## Appendix A. Complete oxidation times of stress-free wires and spheres

### A.1 Geometry, premises and constants

A silicon body of initial radius $a_0$ oxidizes from its surface. At time $t$ an unreacted core of radius $a(t)$ is enclosed in an oxide shell of outer radius $b(t)$. The complete oxidation time is the time at which $a$ reaches zero.

Three shapes are treated together through an index $n$. The value $n=2$ denotes an infinitely long circular wire and $n=3$ a sphere. The value $n=1$ denotes a slab of half-thickness $a_0$ oxidized on both faces, which serves as the planar reference. The coordinate $r$ is the distance from the midplane, the axis or the centre. A surface of constant $r$ has an area proportional to $r^{n-1}$ and encloses a volume proportional to $r^n$. A dot denotes a time derivative, and velocities are positive outward, so that $\dot a<0$.

The premises are the following.

1. **Symmetry and initial state.** All properties are isotropic, and the body keeps its symmetry. The temperature and the oxidant pressure $p$ are uniform and constant. There is no initial oxide: $a(0)=b(0)=a_0$.
2. **Volume.** The core is rigid and at rest, and the oxide is incompressible. Each volume of silicon consumed becomes $g$ volumes of oxide, with $g>1$. All new oxide forms at the interface $r=a$, and none evaporates.
3. **Transport.** A single oxidant species is dissolved in the oxide with number density $C(r,t)$. It is carried along by the oxide and diffuses relative to it by Fick's law, with a diffusivity $D$ independent of $C$ and $p$.
4. **Reaction.** The interface consumes $kC(a)$ oxidant molecules per unit area and time, with a rate constant $k$ independent of $C$ and $p$. Forming a unit volume of oxide takes $N$ oxidant molecules.
5. **Outer surface.** The outer surface is in equilibrium with the gas, $C(b)=C^*$, and the solubility $C^*$ is proportional to $p$ (Henry's law).
6. **Absence of stress.** The oxide flows without resistance, and surface tension is omitted. The quantities $D$, $k$ and $C^*$ keep their planar values at every curvature.
7. **Dilute oxidant.** The ratio $\varepsilon=C^*/N$ is taken to zero at fixed values of the constants $B$ and $B/A$ defined next.

The parabolic constant $B$, the linear constant $B/A$ and their ratio $A$, which is a length, are defined by

$$
B=\frac{2DC^*}{N},\qquad \frac{B}{A}=\frac{kC^*}{N},\qquad A=\frac{2D}{k}. \tag{A1}
$$

Section A.4 shows that these are the constants of the planar growth law for the oxide thickness.

### A.2 Motion of the oxide

The volume of silicon consumed is proportional to $a_0^n-a^n$, and the volume of the shell is proportional to $b^n-a^n$ with the same geometric factor. Premise 2 therefore gives $b^n-a^n=g(a_0^n-a^n)$, or

$$
b^n=g\,a_0^n-(g-1)\,a^n. \tag{A2}
$$

The outer radius is thus fixed by the core radius. It grows from $a_0$ to the final value $g^{1/n}a_0$ as the core shrinks to zero. Differentiation of (A2) gives

$$
b^{n-1}\,db=-(g-1)\,a^{n-1}\,da. \tag{A3}
$$

Let $v(r,t)$ be the radial velocity of the oxide. Incompressibility requires that the same volume cross every surface of constant $r$ in unit time, so $r^{n-1}v$ is independent of $r$. The outer surface moves with the material, $v(b)=\dot b$, and (A3) then gives

$$
v(r)=-(g-1)\,\dot a\left(\frac{a}{r}\right)^{n-1}. \tag{A4}
$$

At the interface the oxide moves away from the receding core with the relative velocity

$$
v(a)-\dot a=-g\,\dot a. \tag{A5}
$$

This is the volume of oxide formed per unit area and time.

For $n>1$ the flow (A4) deforms the shell, so premise 6 is a condition on the viscosity. To state it, let the oxide be a Newtonian fluid of uniform viscosity $\eta$ in creeping flow. Stresses are counted positive in tension and measured from the state of uniform gas pressure. The field (A4) has neither divergence nor curl, so its vector Laplacian vanishes, and the Stokes equation makes the pressure $P$ in the shell uniform. The radial stress is

$$
\sigma_{rr}=-P+2\eta\,\frac{\partial v}{\partial r}=-P-2(n-1)\,\eta\,\frac{v}{r}.
$$

The free-surface condition $\sigma_{rr}(b)=0$ fixes $P=-2(n-1)\eta\,v(b)/b$. Inserting (A4) gives the normal stress on the interface,

$$
\sigma_{rr}(a)=2(n-1)(g-1)\,\eta\,\frac{\dot a}{a}\left[1-\left(\frac{a}{b}\right)^{n}\right]. \tag{A6}
$$

It vanishes for the slab and is compressive for the wire and the sphere. Because (A6) contains the factor $\dot a/a$, premise 6 means the limit $\eta\to0$ taken at each $a>0$, before the core radius is allowed to reach zero.

### A.3 Distribution of the oxidant

By premise 3 and the incompressibility of the oxide, the oxidant in the shell $a<r<b$ obeys

$$
\frac{\partial C}{\partial t}+v\,\frac{\partial C}{\partial r}=\frac{D}{r^{n-1}}\,\frac{\partial}{\partial r}\left(r^{n-1}\frac{\partial C}{\partial r}\right). \tag{A7}
$$

In the frame of the moving interface the inward flux of oxidant is $D\,\partial C/\partial r-(v-\dot a)C$. This flux supplies the reaction. With (A5) the balance reads

$$
D\,\frac{\partial C}{\partial r}+g\,\dot a\,C=kC\qquad\text{at } r=a. \tag{A8}
$$

The reaction produces the oxide volume $kC(a)/N$ per unit area and time, which must equal (A5). In terms of the reduced concentration $c=C/C^*$ and its interface value $c_i=c(a)$, this gives

$$
-g\,\dot a=\frac{B}{A}\,c_i. \tag{A9}
$$

Dividing (A7) and (A8) by $N$ and using (A1) turns them into

$$
\varepsilon\left(\frac{\partial c}{\partial t}+v\,\frac{\partial c}{\partial r}\right)=\frac{B}{2\,r^{n-1}}\,\frac{\partial}{\partial r}\left(r^{n-1}\frac{\partial c}{\partial r}\right),
$$

$$
\frac{B}{2}\,\frac{\partial c}{\partial r}+\varepsilon\,g\,\dot a\,c=\frac{B}{A}\,c\qquad\text{at } r=a.
$$

The velocities $\dot a$ and $v$ are set by $B/A$ through (A9) and (A4), and they stay finite as $\varepsilon\to0$. Premise 7 therefore removes the storage term and both convective terms. What remains, together with premise 5, is a steady diffusion problem in the instantaneous shell:

$$
\frac{\partial}{\partial r}\left(r^{n-1}\frac{\partial c}{\partial r}\right)=0,\qquad \left.\frac{\partial c}{\partial r}\right|_{r=a}=\frac{2c_i}{A},\qquad c(b)=1. \tag{A10}
$$

The first equation says that $r^{n-1}\,\partial c/\partial r$ is independent of $r$. The second fixes its value, so that $\partial c/\partial r=(2c_i/A)(a/r)^{n-1}$. Integration outward from the interface gives

$$
c(r)=c_i\left[1+\frac{2}{A}\int_a^r\left(\frac{a}{r'}\right)^{n-1}dr'\right]. \tag{A11}
$$

The integral over the whole shell defines an effective thickness,

$$
\ell_n=\int_a^b\left(\frac{a}{r}\right)^{n-1}dr, \tag{A12}
$$

whose values for the three shapes are

$$
\ell_1=b-a,\qquad \ell_2=a\ln\frac{b}{a},\qquad \ell_3=a\left(1-\frac{a}{b}\right).
$$

Each layer of the shell enters (A12) with a weight equal to the interface area divided by its own area. Setting $r=b$ in (A11) and using $c(b)=1$ gives the interface concentration,

$$
c_i=\frac{A}{A+2\ell_n}. \tag{A13}
$$

### A.4 Rate equation and its integral

Substitution of (A13) into (A9) gives the equation of motion of the interface,

$$
-\dot a=\frac{B}{g\,(A+2\ell_n)}. \tag{A14}
$$

Since (A2) expresses $b$ through $a$, this is a closed first-order equation for $a(t)$.

For the slab, the oxide thickness is $X=b-a=g(a_0-a)$ and $\ell_1=X$. Equation (A14) becomes $\dot X=B/(A+2X)$, and integration from $X(0)=0$ gives the Deal–Grove law

$$
X^2+AX=Bt. \tag{A15}
$$

The constants (A1) are therefore the planar constants, referred to the thickness of oxide grown. The factor $g$ in (A14) converts that thickness into the depth of silicon consumed.

For all three shapes $0\le\ell_n\le b-a\le g\,a_0$. The speed (A14) is consequently at least $B/[g(A+2ga_0)]$, so the core radius falls monotonically and reaches zero in a finite time. The radius can then serve as the independent variable:

$$
dt=-\frac{g}{B}\,(A+2\ell_n)\,da.
$$

Introduce the reduced radii $x=a/a_0$ and $y=b/a_0$, which by (A2) satisfy $y^n=g-(g-1)x^n$. Integration from $x=1$ at $t=0$ gives the time needed to reach a given core radius,

$$
t(x)=\frac{g\,a_0}{B/A}\,(1-x)+\frac{a_0^2}{B}\,G_n(x), \tag{A16}
$$

where

$$
G_n(x)=2g\int_x^1\frac{\ell_n(x')}{a_0}\,dx'. \tag{A17}
$$

The ratio $\ell_n/a_0$ is a function of $x$ and $g$, so $G_n$ contains neither the size of the body nor the rate constants. Complete oxidation corresponds to $x=0$. With $K_n=G_n(0)$, its time is

$$
t_n=\frac{g\,a_0}{B/A}+K_n\,\frac{a_0^2}{B}. \tag{A18}
$$

The first term is the reaction term. It is the time in which an interface moving at the constant speed $(B/A)/g$, the value of (A9) for $c_i=1$, covers the distance $a_0$. It is the same for every shape, because the reaction rate and the volume of silicon consumed per unit advance are both proportional to the interface area. The second term is the diffusion term, and its coefficient $K_n$ carries the whole dependence on shape.

For the slab, $\ell_1/a_0=g(1-x)$, so that $G_1=g^2(1-x)^2$ and $K_1=g^2$. Equation (A18) is then (A15) evaluated at $X=ga_0$.

### A.5 The wire

For $n=2$ the effective thickness is $\ell_2/a_0=x\ln(y/x)$. Put $u=x^2$ and $w=y^2=g-(g-1)u$. Then $x\,dx=du/2$ and $\ln(y/x)=\tfrac12(\ln w-\ln u)$, and (A17) becomes

$$
G_2=\frac{g}{2}\int_u^1\left(\ln w'-\ln u'\right)du',
$$

with $w'=g-(g-1)u'$.

In the first part of the integral, change the variable to $w'$. Here $du'=-dw'/(g-1)$, and $w'=1$ at $u'=1$, so

$$
\int_u^1\ln w'\,du'=\frac{1}{g-1}\int_1^w\ln w'\,dw'=\frac{w\ln w-(w-1)}{g-1}.
$$

Since $w-1=(g-1)(1-u)$, this equals $w\ln w/(g-1)-(1-u)$. The second part is

$$
-\int_u^1\ln u'\,du'=u\ln u+(1-u).
$$

The terms $1-u$ cancel in the sum. Returning to $x$ and $y$, with $\ln u=2\ln x$ and $\ln w=2\ln y$, gives

$$
G_2(x)=g\left[\frac{y^2\ln y}{g-1}+x^2\ln x\right]. \tag{A19}
$$

As $x\to0$, the product $x^2\ln x$ tends to zero and $y^2$ tends to $g$, so that $y^2\ln y\to\tfrac12 g\ln g$. Hence $K_2=g^2\ln g/[2(g-1)]$. Under premises 1 to 7 the complete oxidation time of a wire is

$$
\boxed{\,t_2=\frac{g\,a_0}{B/A}+\frac{g^2\ln g}{2(g-1)}\,\frac{a_0^2}{B}\,} \tag{A20}
$$

### A.6 The sphere

For $n=3$ the effective thickness is $\ell_3/a_0=x-x^2/y$, and (A17) becomes

$$
G_3=2g\left[\int_x^1x'\,dx'-\int_x^1\frac{x'^2}{y'}\,dx'\right],
$$

where $y'$ is the reduced outer radius belonging to $x'$.

The first integral is $(1-x^2)/2$. For the second, (A3) gives $x'^2\,dx'=-y'^2\,dy'/(g-1)$, and $y'=1$ at $x'=1$. Therefore

$$
\int_x^1\frac{x'^2}{y'}\,dx'=\frac{1}{g-1}\int_1^y y'\,dy'=\frac{y^2-1}{2(g-1)}.
$$

Combining the two integrals gives

$$
G_3(x)=g\left[1-x^2-\frac{y^2-1}{g-1}\right]. \tag{A21}
$$

At $x=0$ the reduced outer radius is $y=g^{1/3}$, which fixes $K_3$. Under premises 1 to 7 the complete oxidation time of a sphere is

$$
\boxed{\,t_3=\frac{g\,a_0}{B/A}+g\left[1-\frac{g^{2/3}-1}{g-1}\right]\frac{a_0^2}{B}\,} \tag{A22}
$$

With $s=g^{1/3}$, the fraction in the bracket is $(s^2-1)/(s^3-1)=(s+1)/(s^2+s+1)$. The bracket is then $s^2/(s^2+s+1)$, and the coefficient takes the equivalent form

$$
K_3=\frac{g^{5/3}}{1+g^{1/3}+g^{2/3}}. \tag{A23}
$$

### A.7 Consequences

**No change of volume.** As $g\to1$, the ratio $\ln g/(g-1)$ tends to 1, so $K_2\to1/2$. Equation (A23) gives $K_3\to1/3$, and $K_1\to1$. The same values follow directly from (A17) with the outer surface held at $y=1$: the wire gives $-2\int_0^1x\ln x\,dx=1/2$, and the sphere gives $2\int_0^1(x-x^2)\,dx=1/3$.

**Order of the three shapes.** Equation (A2) can be written as

$$
a_0=\left[\frac{1}{g}\,b^n+\left(1-\frac1g\right)a^n\right]^{1/n}.
$$

Thus $a_0$ is the power mean of order $n$ of $b$ and $a$, with positive weights that sum to one. By the power-mean inequality, such a mean of two unequal positive numbers increases with $n$. It also increases with $b$. At fixed $a_0$ and fixed $a$ between 0 and $a_0$, the outer radius must therefore decrease with $n$.

In (A12) both the upper limit and the integrand then decrease with $n$, so $\ell_3<\ell_2<\ell_1$. Equations (A17) and (A18) give

$$
K_3<K_2<K_1,\qquad t_3<t_2<t_1
$$

for equal $a_0$, $g$ and rate constants.

**Size and pressure.** The two terms of (A18) are equal at the initial radius

$$
a_c=\frac{gA}{K_n}. \tag{A24}
$$

The ratio of the diffusion term to the reaction term is $a_0/a_c$. The time is thus linear in $a_0$ in the limit $a_0/a_c\to0$ and quadratic in the opposite limit.

By (A1) and premise 5, both $B$ and $B/A$ are proportional to $p$, whereas $A$ is independent of it. The time $t_n$ is therefore proportional to $1/p$, and $a_c$ does not depend on the pressure.

**Speed of the interface.** For the wire and the sphere, $\ell_n$ vanishes at the start, where $b=a$. It vanishes again as $a\to0$, because $a\ln(b/a)\to0$ and $\ell_3\le a$. By (A13) and (A14), the interface starts at the speed $(B/A)/g$, slows down, and regains that speed as the core disappears.

For the wire, put $\rho=b/a$, which rises monotonically from 1 to infinity during the oxidation. Equation (A3) gives $db/da=-(g-1)/\rho$, and so

$$
\frac{d\ell_2}{da}=\ln\rho-1-\frac{g-1}{\rho^2}.
$$

The right side increases monotonically with $\rho$, from $-g$ to infinity, and has a single zero $\rho_m$. At this zero $\ell_2$ is greatest and the interface is slowest. With (A2), the corresponding core radius $a_m$ follows from

$$
\ln\rho_m=1+\frac{g-1}{\rho_m^2},\qquad a_m=a_0\sqrt{\frac{g}{\rho_m^2+g-1}}. \tag{A25}
$$

**Role of the outer boundary condition.** Let premise 5 be replaced by an inward flux $h[C^*-C(b)]$ through the outer surface, with a finite transfer coefficient $h$. In the steady shell this flux equals $kC(a)(a/b)^{n-1}$. Equation (A11) still gives $C(b)=C(a)(1+k\ell_n/D)$. Eliminating $C(b)$ and using $-g\dot a=kC(a)/N$ yields

$$
-g\,\dot a=\frac{C^*}{N}\left[\frac1k+\frac1h\left(\frac ab\right)^{n-1}+\frac{\ell_n}{D}\right]^{-1}.
$$

The case $n=1$ shows that the planar linear constant is now $(B/A)_h=(C^*/N)\,kh/(k+h)$, while $B$ is unchanged. The new term is integrated with (A3):

$$
m_n=\int_0^1\left(\frac xy\right)^{n-1}dx=\frac{1}{g-1}\int_1^{g^{1/n}}dy=\frac{g^{1/n}-1}{g-1}.
$$

The complete oxidation time becomes

$$
t_n=\frac{g\,a_0}{(B/A)_h}\,\frac{h+m_nk}{h+k}+K_n\,\frac{a_0^2}{B}. \tag{A26}
$$

For the wire and the sphere $m_n<1$, so at finite $h$ the time depends on $k/h$ as well as on the two planar constants. Equations (A20) and (A22) are recovered in the limit $k/h\to0$, which is premise 5.

### A.8 Numerical illustration

Consider a silicon pillar of radius $a_0$ = 200 nm in steam at 10 atm and 1000 °C. It is modelled as an infinitely long wire that obeys premises 1 to 7. The model has three assumed parameters: the volume ratio $g$ = 2.2 and, at this temperature and 1 atm, the planar constants $B$ = 100 nm²/s and $B/A$ = 0.4 nm/s. All the following results belong to this stress-free model.

Scaling both constants in proportion to the pressure gives $B$ = 1000 nm²/s and $B/A$ = 4 nm/s, with $A$ = 250 nm. The diffusion time scale is $a_0^2/B$ = 40 s, and the wire coefficient is $K_2$ = 1.59.

The table follows the oxidation by means of (A2), (A12) to (A14), (A16) and (A19).

| $a/a_0$ | $b$ (nm) | $\ell_2$ (nm) | $c_i$ | $-\dot a$ (nm/s) | $t$ (s) |
|---|---|---|---|---|---|
| 1 | 200.0 | 0 | 1 | 1.82 | 0 |
| 3/4 | 247 | 74.8 | 0.626 | 1.14 | 36.9 |
| 1/2 | 276 | 101 | 0.552 | 1.00 | 84.5 |
| 1/4 | 292 | 88.2 | 0.586 | 1.07 | 134 |
| 0 | 297 | 0 | 1 | 1.82 | 174 |

Equation (A25) gives $\rho_m$ = 3.08, so the interface is slowest at a core radius of 90.6 nm. There the reduced concentration is $c_i$ = 0.550 and the speed is 1.00 nm/s.

In (A20) the reaction term is 110.0 s and the diffusion term is 63.6 s. The reaction term is the larger, since the pillar radius lies below $a_c$ = 346 nm. The pillar is fully converted after

$t_2$ = **173.6 s**

and has then become an oxide cylinder of radius 297 nm. With the same parameters, a sphere of the same radius has $K_3$ = 0.932 and needs 147.3 s, while a slab of half-thickness $a_0$ has $K_1$ = 4.84 and needs 303.6 s.

The complete oxidation time $t_n$ of (A18) is plotted against $a_0$ for the three shapes, with $g$ = 2.2, $B$ = 1000 nm²/s and $B/A$ = 4 nm/s held fixed. For small bodies the three curves approach the common reaction term, which is linear in $a_0$, and the shape hardly matters. With increasing size they separate in the order $t_3<t_2<t_1$ and steepen towards the quadratic law $K_na_0^2/B$, the diffusion term of the wire overtaking the reaction term at $a_c$ = 346 nm.

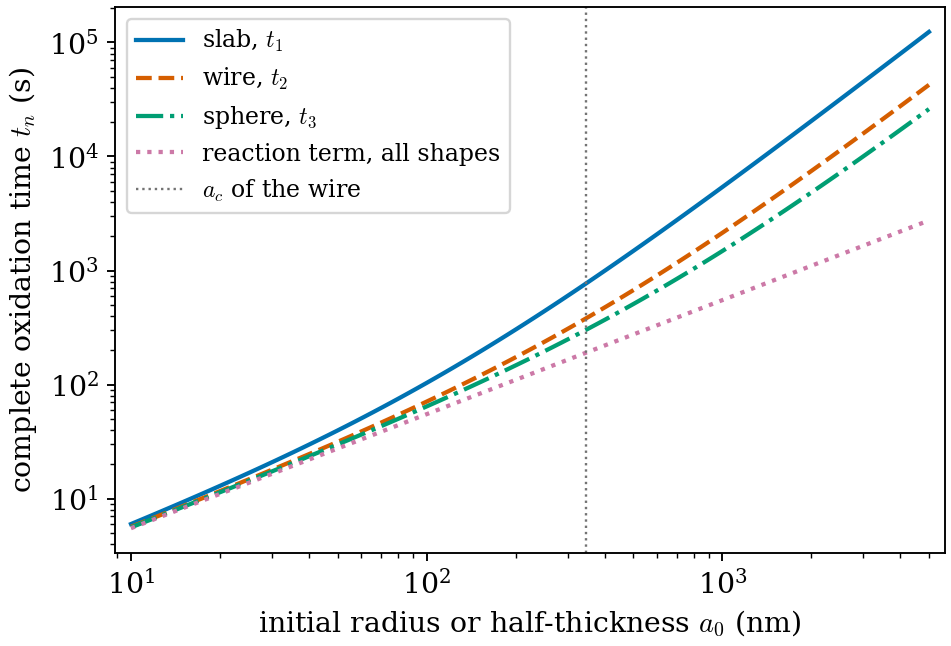

